FROZEN-IN CHARGE TEMPERATURE AFTER CONTROLLED COOLING

1. Premises and conventions

T is the absolute temperature, t the time, k Boltzmann's constant and q the elementary charge. Energies are per defect. Densities are per unit area of interface.

P1. The oxide at the Si–SiO₂ interface holds one kind of defect, of density N. Each defect carries the charge +q, so the sheet charge is qN.

P2. Each defect is removed independently of the others, at the rate

λ(T) = ν exp(−E/kT).   (1)

The prefactor ν and the barrier E are positive constants.

P3. Defects are created from a reservoir that is not depleted, at a rate per unit area that is independent of N:

G(T) = νN_s exp[−(E + H)/kT].

N_s > 0 and H are constants. H may have either sign, with H ≠ 0 and E + H > 0. Write b = H/E, so that b > −1.

P4. The temperature is uniform and falls linearly, T(t) = T₀ − Rt, from T₀ to a final value T₁ > 0. The cooling rate R is counted positive. Both λ and G follow the instantaneous temperature.

P5. The ramp starts from the stationary state at T₀.

By P2 and P3, dN/dt = G − λN. At fixed T the stationary density is G/λ, called the equilibrium density:

N_eq(T) = N_s exp(−H/kT).   (2)

It rises with T for H > 0 and falls with T for H < 0. The balance becomes

dN/dt = −λ(T)[N − N_eq(T)].   (3)

At fixed T a departure from equilibrium therefore decays with the relaxation time τ = 1/λ. P5 reads N₀ = N_eq(T₀). The quantities sought are the density N₁ at the end of the ramp and the temperature whose equilibrium it represents.

2. Solution along the ramp

By P4, d/dt = −R d/dT. Equation (3) turns into

dN/dT = (λ/R)(N − N_eq).

Define

Λ(T) = (1/R) ∫₀^T λ(T′) dT′.   (4)

Since dT′/R is a time interval, Λ(T) counts the relaxation times that would elapse if the ramp were continued from T down to absolute zero. It rises strictly with T, from Λ(0) = 0. It grows without bound as T → ∞, because λ → ν. Write Λ₀ = Λ(T₀) and Λ₁ = Λ(T₁).

Multiply the equation by the integrating factor exp(−Λ) and use dΛ/dT = λ/R:

d/dT [N exp(−Λ)] = −N_eq w,

where

w(T) = (λ/R) exp(−Λ) = −d exp(−Λ)/dT.   (5)

Integrate from T₁ to T₀:

N₀ exp(−Λ₀) − N₁ exp(−Λ₁) = −∫_{T₁}^{T₀} N_eq w dT.

Solve for N₁:

N₁ = N₀ exp(Λ₁ − Λ₀) + exp(Λ₁) ∫_{T₁}^{T₀} N_eq(T) w(T) dT.   (6)

The first term is the surviving part of the initial density. The second collects the equilibrium densities of the temperatures passed on the way down.

All the weights in (6) are positive. By (5) their sum is

exp(Λ₁ − Λ₀) + exp(Λ₁)[exp(−Λ₁) − exp(−Λ₀)] = 1.

So N₁ is a weighted mean of N_eq over the ramp, and w(T) measures how strongly the final state remembers the temperature T.

N_eq is continuous and strictly monotonic. Hence there is one temperature T* between T₁ and T₀ with

N_eq(T*) = N₁.   (7)

Call T* the equivalent temperature of the frozen charge.

3. The freeze temperature

Define the freeze temperature T_f as the temperature of greatest weight w. From (5),

ln w = ln λ − ln R − Λ.

From (1), d ln λ/dT = E/(kT²). Therefore

d ln w/dT = E/(kT²) − λ/R = [E/(kT²)] [1 − g(T)],

with

g(T) = λ(T) kT²/(ER).   (8)

Both λ and T² rise strictly with T, so g rises strictly from 0 to ∞ and passes through 1 once. Below that point w rises; above it w falls. The weight has a single maximum, at g(T_f) = 1:

ν exp(−E/kT_f) kT_f²/(ER) = 1.   (9)

No condition on the size of E/kT_f has been used. T_f is fixed by ν, E and R; it does not depend on N_s, H, T₀ or T₁. The maximum lies on the ramp if T₁ < T_f < T₀.

Equation (9) can be read in terms of the relaxation time. During cooling τ grows at the rate

dτ/dt = −R dτ/dT = REτ/(kT²) = 1/g.

Above T_f the relaxation time grows more slowly than time passes; below T_f it grows faster. At T_f, dτ/dt = 1.

Introduce the reduced barrier and a temperature scale:

x = E/(kT_f),   θ = kT_f²/E = T_f/x.   (10)

Here 1/θ is the slope of ln λ against T at T_f. Equation (9) becomes

τ(T_f) = θ/R.

At the freeze temperature one relaxation time equals the time taken to cool by θ.

4. Explicit solution and dependence on the cooling rate

Put T_f = E/(kx) in (9):

x² exp(x) = A,   A = νE/(kR).   (11)

The three parameters enter x through the single pure number A. Take the square root and halve:

(x/2) exp(x/2) = √A/2.

The principal branch of the Lambert function, W(z), is the positive solution of W exp(W) = z for z > 0. Thus

x = 2W(√A/2),   T_f = E/[2k W(√A/2)].   (12)

The logarithm of (11) is

x + 2 ln x = ln A.   (13)

The left side rises with x and equals 1 at x = 1. So ln A > 1 implies x > 1, and then x < ln A. Putting this bound into the term 2 ln x gives a lower bound:

ln A − 2 ln ln A < x < ln A.

The condition E ≫ kT_f is therefore the condition ln A ≫ 1, which can be checked from the parameters before (9) is solved.

Differentiate (13) at fixed ν and E, where d ln A = −d ln R:

(1 + 2/x) dx = −d ln R.

With d ln T_f = −dx/x,

d ln T_f/d ln R = 1/(x + 2) > 0.   (14)

Faster cooling raises the freeze temperature. For x ≫ 1 the dependence is weak: dT_f/d ln R = T_f/(x + 2) ≈ θ. Since ν and R enter (9) as the ratio ν/R, dividing ν by some factor moves T_f as far as multiplying R by that factor.

Equation (9) can also be rearranged as

ln(R/T_f²) = ln(νk/E) − E/(kT_f).

A plot of ln(R/T_f²) against 1/T_f is a straight line of slope −E/k. Two rates R_a and R_b with freeze temperatures T_a and T_b give

E = k ln[(R_b/R_a)(T_a/T_b)²] / (1/T_a − 1/T_b).   (15)

5. Faster cooling preserves charge from a higher temperature

Equation (14) concerns the peak of the weight. The corresponding statement for the charge itself follows from (6).

Insert w = −d exp(−Λ)/dT and integrate by parts. The boundary term at T₀ is −N_eq(T₀) exp(Λ₁ − Λ₀), which cancels the first term of (6) by P5. The boundary term at T₁ is N_eq(T₁). There remains

N₁ = N_eq(T₁) + ∫_{T₁}^{T₀} (dN_eq/dT) exp[−(Λ(T) − Λ₁)] dT.   (16)

Hold T₀ and T₁ fixed. By (4), Λ(T) − Λ₁ is positive for T > T₁ and proportional to 1/R. The exponential in (16) therefore rises with R at each such T. The factor dN_eq/dT is independent of R and has the sign of H. Two cases follow.

• H > 0: N₁ rises with R. N_eq rises with T, so by (7) T* rises with R.

• H < 0: N₁ falls with R. N_eq falls with T, so by (7) T* again rises with R.

In both cases faster cooling leaves the equilibrium charge of a higher temperature. Whether this is more charge or less is decided by the sign of H.

The limits also follow from (16). For R → 0 the exponential tends to 0, and T* → T₁. For R → ∞ it tends to 1, the integral tends to N_eq(T₀) − N_eq(T₁), and T* → T₀. Sections 6 and 7 tie T* to T_f between these limits.

6. Relaxation remaining below a given temperature

Let y = E/(kT). In (4) substitute s = E/(kT′), so that dT′ = −(E/k) ds/s²:

Λ = A ∫_y^∞ exp(−s) s⁻² ds = A E₂(y)/y.   (17)

E₂(y) = ∫₁^∞ exp(−yz) z⁻² dz is the exponential integral of order 2. In the same variable (8) reads g = A exp(−y)/y². Shift the variable in (17) by s = y + v and take this factor out:

Λ = g φ(y),   φ(y) = ∫₀^∞ exp(−v) (1 + v/y)⁻² dv.   (18)

The factor (1 + v/y)⁻² lies between 0 and 1, so 0 < φ < 1. Sharper bounds come from two identities, whose right sides are positive for z > 0:

(1 + z)⁻² − (1 − 2z) = (3z² + 2z³)/(1 + z)²,

(1 − 2z + 3z²) − (1 + z)⁻² = (4z³ + 3z⁴)/(1 + z)².

Put z = v/y, multiply by exp(−v) and integrate, using ∫₀^∞ vⁿ exp(−v) dv = n!:

1 − 2/y < φ(y) < 1 − 2/y + 6/y².   (19)

At T_f, g = 1 and y = x. Hence

Λ_f ≡ Λ(T_f) = φ(x) = 1 − 2/x + O(1/x²).   (20)

For E ≫ kT_f one relaxation time remains in the whole of the cooling below T_f, to within a fraction 2/x. By (5) the weight lying above T_f is exp(−Λ_f), which tends to 1/e as x → ∞.

7. The frozen-in density

Step 1: change of variable. Measure the distance from the freeze temperature by

u = x − y = E/(kT_f) − E/(kT).

Then u > 0 above T_f, and

T − T_f = θu/(1 − u/x),   N_eq(T) = N_eq(T_f) exp(bu).   (21)

By (5), w dT = exp(−Λ) dΛ. Regard u as a function of Λ. Equation (6) becomes

N₁ exp(−Λ₁) = N₀ exp(−Λ₀) + N_eq(T_f) ∫_{Λ₁}^{Λ₀} exp(bu) exp(−Λ) dΛ.   (22)

Step 2: a bound on the integrand. Since dT/du = kT²/E, one has dΛ/du = (λ/R)(kT²/E) = g. With (18),

du/d ln Λ = φ(y).   (23)

Now u = 0 at Λ = Λ_f, and 0 < φ < 1. So u lies between 0 and ln(Λ/Λ_f), on either side of T_f. For either sign of b this gives

exp(bu) ≤ 1 + (Λ/Λ_f)^b.   (24)

The right side, multiplied by exp(−Λ), is integrable from 0 to ∞ because b > −1.

Step 3: removal of the end points. Call the ramp complete in the limit Λ₀ → ∞, Λ₁ → 0. By (24) the first term on the right of (22) is at most

N_eq(T_f) [1 + (Λ₀/Λ_f)^b] exp(−Λ₀),

which vanishes in this limit. The parts of the integral below Λ₁ and above Λ₀ are tails of a convergent integral and vanish too. Also exp(−Λ₁) → 1. For a complete ramp, then,

N₁ = C N_eq(T_f),   C = ∫₀^∞ exp(bu) exp(−Λ) dΛ.   (25)

The final density has lost its dependence on T₀ and T₁. The factor C depends on b and x.

Let u₀ and u₁ be the values of u at the two ends, with T₁ < T_f < T₀. Step 2 gives Λ₀ ≥ Λ_f exp(u₀) and Λ₁ ≤ Λ_f exp(u₁). With Λ_f near 1, the conditions exp(u₀) ≫ 1 and exp(u₁) ≪ 1 thus suffice for Λ₀ ≫ 1 and Λ₁ ≪ 1.

Step 4: large barrier. Let x → ∞ at fixed Λ and b. By Step 2, u stays bounded, so y = x − u → ∞. By (19), φ(y) = 1 − 2/x + O(1/x²). By (20), ln Λ_f = −2/x + O(1/x²). Integration of (23) from Λ_f to Λ gives

u = (1 − 2/x)(ln Λ + 2/x) + O(1/x²) = ln Λ + (2/x)(1 − ln Λ) + O(1/x²).   (26)

So exp(bu) → Λ^b. For x ≥ 4, (19) gives 1/2 < Λ_f < 1, and the right side of (24) is at most 1 + 2^|b| Λ^b, independent of x. The dominated convergence theorem then allows the limit to be taken under the integral in (25):

C → ∫₀^∞ Λ^b exp(−Λ) dΛ = Γ(1 + b),

where Γ is the gamma function. To leading order the frozen-in density is

N₁ = Γ(1 + H/E) N_s exp(−H/kT_f).   (27)

Step 5: first correction. Keeping the term in 1/x of (26),

exp(bu) = Λ^b [1 + (2b/x)(1 − ln Λ) + O(1/x²)].

Differentiating the gamma integral with respect to b gives

∫₀^∞ Λ^b ln Λ exp(−Λ) dΛ = Γ(1 + b) ψ(1 + b),

with ψ = Γ′/Γ the digamma function. To first order in 1/x,

C = Γ(1 + b) {1 + (2b/x)[1 − ψ(1 + b)]}.   (28)

Step 6: the equivalent temperature. Let u* be the value of u at T*. Equations (7), (21) and (25) give exp(bu*) = C, so u* = (ln C)/b. To leading order in 1/x,

T* − T_f = θ [ln Γ(1 + b)]/b.   (29)

The function ln Γ(1 + b) is strictly convex and vanishes at b = 0 and b = 1. The quotient in (29) therefore rises with b. It tends to ψ(1) = −γ as b → 0, where γ is Euler's constant, and it is zero at b = 1. At this order T* lies below T_f for H < E and above T_f for H > E.

Since θ = T_f/x, the relative difference (T* − T_f)/T_f is of order 1/x at fixed b. 

Step 7: width of the freezing range. For x → ∞, Λ = exp(u), and the weight exp(−Λ) dΛ becomes

exp[u − exp(u)] du.

By Step 4 the mean of exp(bu) in this distribution is Γ(1 + b). The first two derivatives of ln Γ(1 + b) at b = 0 give the mean and the variance of u, namely −γ and ψ′(1) = π²/6. In the same limit (21) gives T − T_f = θu. The weight is thus spread in temperature with the standard deviation

σ = πθ/√6.   (30)

Step 8: rate dependence of the charge. From (2), d ln N_eq/d ln T at T_f is H/(kT_f) = bx. Combine this with (14) and (27):

d ln N₁/d ln R = bx/(x + 2).   (31)

For x → ∞ the exponent tends to H/E.

8. Result and range of validity

Under P1 to P4, and if T₁ < T_f < T₀, the weight with which the final charge remembers a temperature peaks at T_f, the single root of

ν exp(−E/kT_f) kT_f²/(ER) = 1,

and this root rises with R according to (14). With P5 added, the equivalent temperature T* of the final charge rises with R as well.

If also Λ₀ ≫ 1, Λ₁ ≪ 1 and E ≫ kT_f at fixed H/E, then T* equals T_f up to a relative difference of order kT_f/E. The frozen sheet charge is then qΓ(1 + H/E) N_eq(T_f), to leading order.

9. Numerical illustration: thin oxide on Si(111)

An oxide of thickness d = 5 nm on Si(111) is cooled at R = 50 K/s from T₀ = 1200 K to T₁ = 300 K. The barrier is E = 2.5 eV.

The remaining parameters are assumed: ν = 10¹³ s⁻¹, H = 0.5 eV, N_s = 10¹⁴ cm⁻², and a relative permittivity of the oxide ε_r = 3.9. The orientation of the surface enters the model through the defect parameters. The results below are those of this model interface.

Freeze temperature. Equations (11) and (12) give

A = 5.80 × 10¹⁵,   x = 29.53,   T_f = 983 K.

The expansion parameter is 1/x = 0.0339. The temperature scale is θ = 33.3 K, and the relaxation time at T_f is θ/R = 0.666 s. The width (30) of the freezing range is σ = 42.7 K. From (17), Λ_f = 0.938, within the bounds (19).

Completeness of the ramp. Equation (17) gives Λ₀ = 291 and Λ₁ = 6.1 × 10⁻³¹, so Λ₀ ≫ 1 and Λ₁ ≪ 1. The relaxation time is 0.0032 s at the start and 1.0 × 10²⁹ s at the end.

Frozen density. Here b = 0.20 and Γ(1 + b) = 0.918. The equilibrium density is 7.94 × 10¹¹ cm⁻² at T₀ and 2.72 × 10¹¹ cm⁻² at T_f. The final density is

• from the leading order (27): 2.502 × 10¹¹ cm⁻²;

• from (25) with the correction (28): 2.546 × 10¹¹ cm⁻²;

• from numerical integration of (6): 2.541 × 10¹¹ cm⁻².

The leading order is low by 1.5 %, and the corrected value is high by 0.2 %. The integrated density corresponds by (7) to T* = 971 K. This is 12 K below T_f, a difference smaller than θ.

Voltage shift. Take the charge as a sheet at the interface, with a gate on top of the oxide. At flat band there is no field in the silicon, so by Gauss's law the sheet is balanced by a charge −qN₁ per unit area on the gate. The oxide capacitance per unit area is ε_r ε₀/d, with ε₀ the vacuum permittivity. Relative to an uncharged oxide the flat-band voltage shifts by

ΔV = −qN₁d/(ε_r ε₀) = −58.9 mV.

Change of rate. With the other parameters fixed, T_f from (12) and N₁ from (6) are:

• R = 5 K/s: T_f = 916 K, N₁ = 1.65 × 10¹¹ cm⁻², ΔV = −38.2 mV.

• R = 50 K/s: T_f = 983 K, N₁ = 2.54 × 10¹¹ cm⁻², ΔV = −58.9 mV.

• R = 500 K/s: T_f = 1060 K, N₁ = 3.91 × 10¹¹ cm⁻², ΔV = −90.7 mV.

Between the outer two rates the mean slope of ln N₁ against ln R is 0.188; equation (31) at the middle rate gives 0.187. Raising the cooling rate from 50 to 500 K/s raises the freeze temperature by 77 K and, H being positive, multiplies the frozen charge by 1.54.

The temperature T is varied in the figure, which shows the weight w(T) of (5) for the three cooling rates, with E = 2.5 eV and ν = 10¹³ s⁻¹ held fixed. Each curve peaks at its freeze temperature, 916, 983 and 1060 K in order of rising R, and falls more steeply on the hot side, where relaxation still erases the memory of earlier states. Faster cooling moves the freezing range to higher temperatures and widens it slightly.

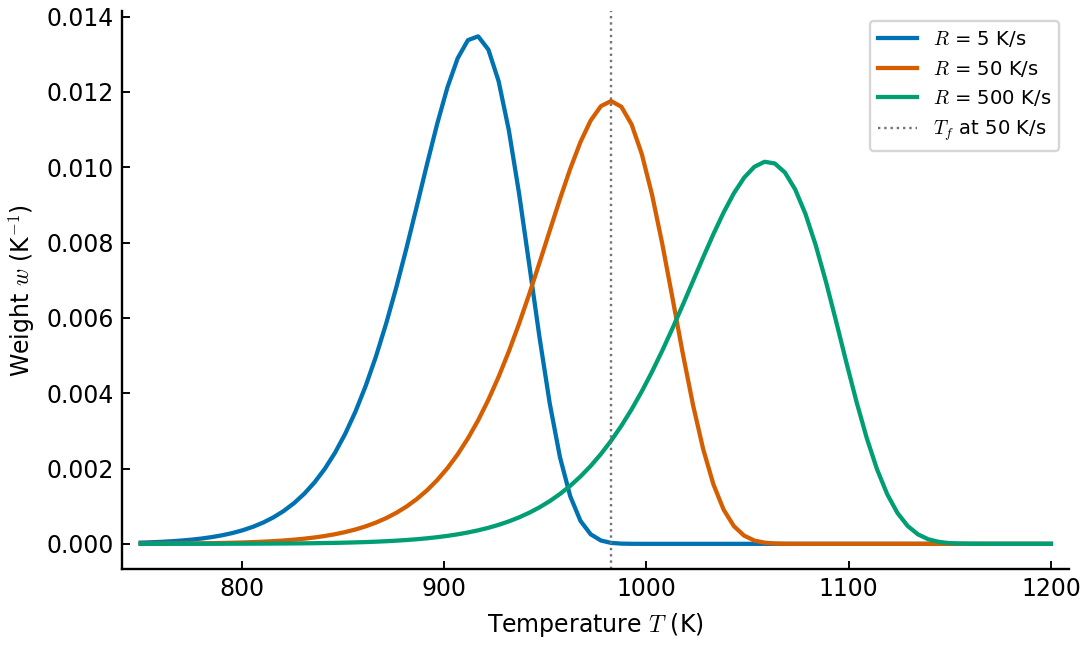

